# How much does a simultaneous spin-orbit torque lower the perpendicular spin-transfer threshold?

**Question.** I am modelling a perpendicular CoFeB junction on a W line. Current through the junction supplies spins polarised along the film normal, and current in the W line supplies spins polarised in the plane. With the junction current alone, I find that the state "up" becomes unstable when the damping-like spin-transfer field reaches $\alpha H_k$. What is the threshold if a steady damping-like field $H_y<H_k/2$ from the W line acts at the same time? I would like every step, and a number for $H_y/H_k=0.2$ and $\alpha=0.01$.

---

**Answer.** The in-plane spins tilt the magnet by an angle $\theta$ from the normal, with

$$\sin 2\theta=\frac{2H_y}{H_k},\qquad 0\le\theta<\frac{\pi}{4},$$

and to first order in $\alpha$ the threshold becomes

$$\boxed{H_{z,c}=\alpha H_k\,\frac{\cos\theta\,(3\cos^2\theta-1)}{2}}$$

The derivation finds the tilted equilibrium, linearises the motion about it, and looks for the value of $H_z$ at which small deviations start to grow.

## Premises and conventions

1. The free layer is a single macrospin with unit vector $\mathbf m$, at zero temperature and without an applied field.
2. Its net uniaxial anisotropy, demagnetisation included, gives the field $H_k m_z\hat{\mathbf z}$ with $H_k>0$ and $\hat{\mathbf z}$ along the film normal.
3. Both spin torques are purely damping-like, with constant amplitudes $H_y$ and $H_z$. These amplitudes have the dimension of a field, and their subscripts name the axis of the spin polarisation.
4. The torques are added to the Gilbert form of the equation of motion, with $\gamma>0$:

$$\dot{\mathbf m}=-\gamma H_k m_z\,\mathbf m\times\hat{\mathbf z}+\gamma H_y\,\mathbf m\times(\mathbf m\times\hat{\mathbf y})+\gamma H_z\,\mathbf m\times(\mathbf m\times\hat{\mathbf z})+\alpha\,\mathbf m\times\dot{\mathbf m}.$$

Since $\mathbf m\times(\mathbf m\times\hat{\mathbf p})=(\mathbf m\cdot\hat{\mathbf p})\mathbf m-\hat{\mathbf p}$, a positive amplitude pushes $\mathbf m$ away from $\hat{\mathbf p}$. Positive $H_z$ therefore works against the state "up".

"Threshold" means the value of $H_z$ at which the equilibrium that starts from "up" loses its linear stability, with $H_y$ held fixed. I write

$$h=\frac{H_y}{H_k},\qquad s=\frac{H_z}{H_k},\qquad 0\le h<\tfrac12 .$$

## Step 1: equations for the two angles

Let $\vartheta$ be the polar angle and $\varphi$ the azimuth, so that $\mathbf m=(\sin\vartheta\cos\varphi,\ \sin\vartheta\sin\varphi,\ \cos\vartheta)$. The unit vectors $\mathbf e_\vartheta,\mathbf e_\varphi$ point along increasing $\vartheta$ and $\varphi$. The components of the axes perpendicular to $\mathbf m$ are

$$\hat{\mathbf z}_\perp=-\sin\vartheta\,\mathbf e_\vartheta,\qquad \hat{\mathbf y}_\perp=\cos\vartheta\sin\varphi\,\mathbf e_\vartheta+\cos\varphi\,\mathbf e_\varphi .$$

A damping-like torque is $-\hat{\mathbf p}_\perp$ times its amplitude, and $-\mathbf m\times\hat{\mathbf z}=\sin\vartheta\,\mathbf e_\varphi$. The three torques without the Gilbert term therefore add up to $\gamma H_k(A\,\mathbf e_\vartheta+B\,\mathbf e_\varphi)$, where

$$A=s\sin\vartheta-h\cos\vartheta\sin\varphi,\qquad B=\sin\vartheta\cos\vartheta-h\cos\varphi .$$

For the Gilbert term, use $\dot{\mathbf m}=\dot\vartheta\,\mathbf e_\vartheta+\sin\vartheta\,\dot\varphi\,\mathbf e_\varphi$ together with $\mathbf m\times\mathbf e_\vartheta=\mathbf e_\varphi$ and $\mathbf m\times\mathbf e_\varphi=-\mathbf e_\vartheta$. This gives

$$\dot\vartheta=\gamma H_kA-\alpha\sin\vartheta\,\dot\varphi,\qquad \sin\vartheta\,\dot\varphi=\gamma H_kB+\alpha\dot\vartheta .$$

Solve this linear pair for the two velocities, and let a prime denote the derivative with respect to $\tau=\gamma H_kt/(1+\alpha^2)$:

$$\vartheta'=A-\alpha B,\qquad \varphi'=\frac{B+\alpha A}{\sin\vartheta}. \tag{1}$$

## Step 2: the tilted equilibrium

For $h>0$ the equilibrium lies away from the pole, where the angles are regular coordinates. Both velocities vanish when $A-\alpha B=0$ and $B+\alpha A=0$. The determinant of this system for $A$ and $B$ is $1+\alpha^2\neq0$, so an equilibrium requires $A=B=0$, whatever the damping:

$$h\sin\varphi=s\tan\vartheta,\qquad h\cos\varphi=\sin\vartheta\cos\vartheta. \tag{2}$$

**Without perpendicular spins**, $s=0$ gives $\sin\varphi=0$. In the upper hemisphere the second equation then requires $\cos\varphi=+1$, so $\varphi=0$ and

$$\sin2\theta=2h .$$

I keep the letter $\theta$ for the solution below $\pi/4$, which goes to zero with $h$. The magnet tilts towards $+x$, perpendicular to the in-plane spin polarisation.

**With perpendicular spins**, the ratio of the two equations (2), and the second one by itself, give

$$\tan\varphi=\frac{s}{\cos^2\vartheta},\qquad \sin2\vartheta=2h\cos\varphi. \tag{3}$$

When $s$ is of order $\alpha$, so is $\varphi$. Then $\cos\varphi$ differs from 1 at order $\alpha^2$. Because $2h<1$, the arcsine is smooth at $2h$, and hence

$$\vartheta=\theta+O(\alpha^2).$$

So the perpendicular spins turn the magnet sideways at first order, while they change its polar angle at second order.

## Step 3: linearise about the equilibrium

Small deviations obey a linear system whose matrix $J$ contains the derivatives of $(\vartheta',\varphi')$ with respect to $(\vartheta,\varphi)$. Its eigenvalues satisfy

$$\lambda^2-T\lambda+D=0,\qquad T=\operatorname{tr}J,\quad D=\det J .$$

Both eigenvalues have negative real parts if and only if $T<0$ and $D>0$. If $D$ stays positive, stability is lost where $T$ changes sign.

The four derivatives needed, simplified with (2), are

$$\frac{\partial A}{\partial\vartheta}=s\cos\vartheta+h\sin\vartheta\sin\varphi=s\cos\vartheta+\frac{s\sin^2\vartheta}{\cos\vartheta}=\frac{s}{\cos\vartheta},$$

$$\frac{\partial B}{\partial\varphi}=h\sin\varphi=s\tan\vartheta,$$

$$\frac{\partial B}{\partial\vartheta}=\cos2\vartheta,\qquad \frac{\partial A}{\partial\varphi}=-h\cos\vartheta\cos\varphi=-\sin\vartheta\cos^2\vartheta .$$

The derivative of the factor $1/\sin\vartheta$ in (1) drops out, because it multiplies $B+\alpha A=0$.

**The trace** is

$$T=\frac{\partial A}{\partial\vartheta}-\alpha\frac{\partial B}{\partial\vartheta}+\frac{1}{\sin\vartheta}\left(\frac{\partial B}{\partial\varphi}+\alpha\frac{\partial A}{\partial\varphi}\right)
=\frac{s}{\cos\vartheta}-\alpha\cos2\vartheta+\frac{s}{\cos\vartheta}-\alpha\cos^2\vartheta .$$

With $\cos2\vartheta=2\cos^2\vartheta-1$ this becomes

$$T=\frac{2s}{\cos\vartheta}-\alpha\,(3\cos^2\vartheta-1). \tag{4}$$

**The determinant** follows from the fact that (1) mixes $A$ and $B$ through a matrix of determinant $1+\alpha^2$:

$$D=\frac{1+\alpha^2}{\sin\vartheta}\left(\frac{\partial A}{\partial\vartheta}\frac{\partial B}{\partial\varphi}-\frac{\partial A}{\partial\varphi}\frac{\partial B}{\partial\vartheta}\right)
=(1+\alpha^2)\left(\frac{s^2}{\cos^2\vartheta}+\cos^2\vartheta\cos2\vartheta\right). \tag{5}$$

By (3), $\sin2\vartheta\le2h<1$ on the branch that starts from $\theta$, so $\vartheta<\pi/4$ and $D>0$. The trace therefore decides the stability.

**Why the small azimuth has to be kept.** It enters the trace through $h\sin\varphi=s\tan\vartheta$, which is of the same order as the direct term $s\cos\vartheta$. Setting $\varphi=0$ in the derivatives would leave $T=s\cos\theta-\alpha(3\cos^2\theta-1)$. For $\theta\to0$ that would give a threshold of $2\alpha H_k$, twice the value you found for the junction current alone.

## Step 4: the threshold

Setting $T=0$ in (4) gives $s=\tfrac12\alpha\cos\vartheta(3\cos^2\vartheta-1)$. This $s$ is of order $\alpha$, so Step 2 allows $\vartheta$ to be replaced by $\theta$, with an error beyond first order in $\alpha$:

$$\frac{H_{z,c}}{\alpha H_k}=\frac{\cos\theta\,(3\cos^2\theta-1)}{2}. \tag{6}$$

To confirm the direction of the transition, put $s=\sigma\alpha$ with $\sigma$ fixed. To first order, $T=\alpha\,[2\sigma/\cos\theta-(3\cos^2\theta-1)]$, which increases with $\sigma$. At $\sigma=0$ it is negative, since $\cos^2\theta>\tfrac12$. The tilted state is thus stable below (6) and unstable above it. At the threshold the eigenvalues are $\pm i\sqrt D$, so the instability is a growing precession, with angular frequency $\gamma H_k\cos\theta\sqrt{\cos2\theta}$ to first order in $\alpha$.

**The case $h=0$.** Here the equilibrium is the pole itself, and (1) gives $\vartheta'=(s-\alpha\cos\vartheta)\sin\vartheta$. A small tilt grows when $s>\alpha$, which is your threshold $\alpha H_k$. Equation (6) gives the same value at $\theta=0$.

## The threshold in terms of $H_y$

Because $\theta<\pi/4$, $\cos2\theta=\sqrt{1-4h^2}\equiv q$ and $\cos^2\theta=(1+q)/2$. Equation (6) becomes

$$\frac{H_{z,c}}{\alpha H_k}=\frac{1+3q}{4}\sqrt{\frac{1+q}{2}}=1-2h^2+O(h^4).$$

Both factors increase with $q$, and $q$ falls as $h$ grows, so a stronger spin-orbit torque lowers the threshold throughout $0<h<\tfrac12$. The reduction starts quadratically. A rotation of the system by 180° about the film normal reverses the sign of $H_y$ and leaves the other terms of the equation of motion unchanged, so the threshold does not depend on that sign. As $h\to\tfrac12$ the ratio tends to $\sqrt2/8$.

The threshold $H_{z,c}/(\alpha H_k)$, to first order in $\alpha$, is plotted against $h$ up to just below $h=\tfrac12$, together with the quadratic approximation $1-2h^2$. At your ratio $h=0.2$, marked by the vertical line, the two curves nearly coincide. Towards the right-hand edge the threshold falls much more steeply than the approximation.

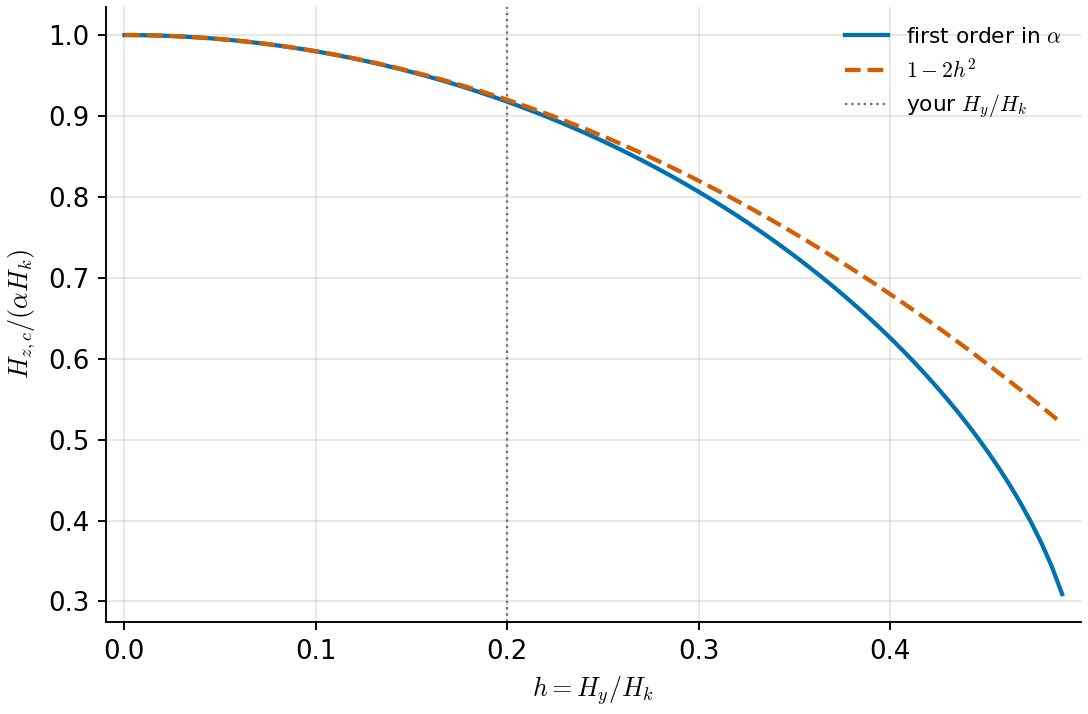

Equation (4) shows two opposing or cooperating parts explicitly. The tilt raises the drive per unit $s$ by the factor $1/\cos\theta$, and it reduces the damping by the factor $(3\cos^2\theta-1)/2$. Both changes lower the threshold.

## Numerical illustration

Take the macrospin as a model of your CoFeB layer on W, with the given ratio $H_y/H_k=0.2$ and an assumed damping $\alpha=0.01$.

- **Tilt:** $\theta=\tfrac12\arcsin(2h)=11.8^\circ$.
- **Threshold relative to the junction current alone:** $H_{z,c}/(\alpha H_k)=0.9176$.
- **Threshold in units of the anisotropy field:** $H_{z,c}/H_k=0.009176$, compared with $0.01$ without the spin-orbit torque.

As a check on the expansion, I also solved the equilibrium conditions (3) and $T=0$ together numerically, without expanding in $\alpha$. The resulting threshold differs from (6) by a relative amount of 8 × 10⁻⁶.

If $H_z$ is proportional to the junction current with a fixed coefficient, the threshold current in this model falls by 8.2 %.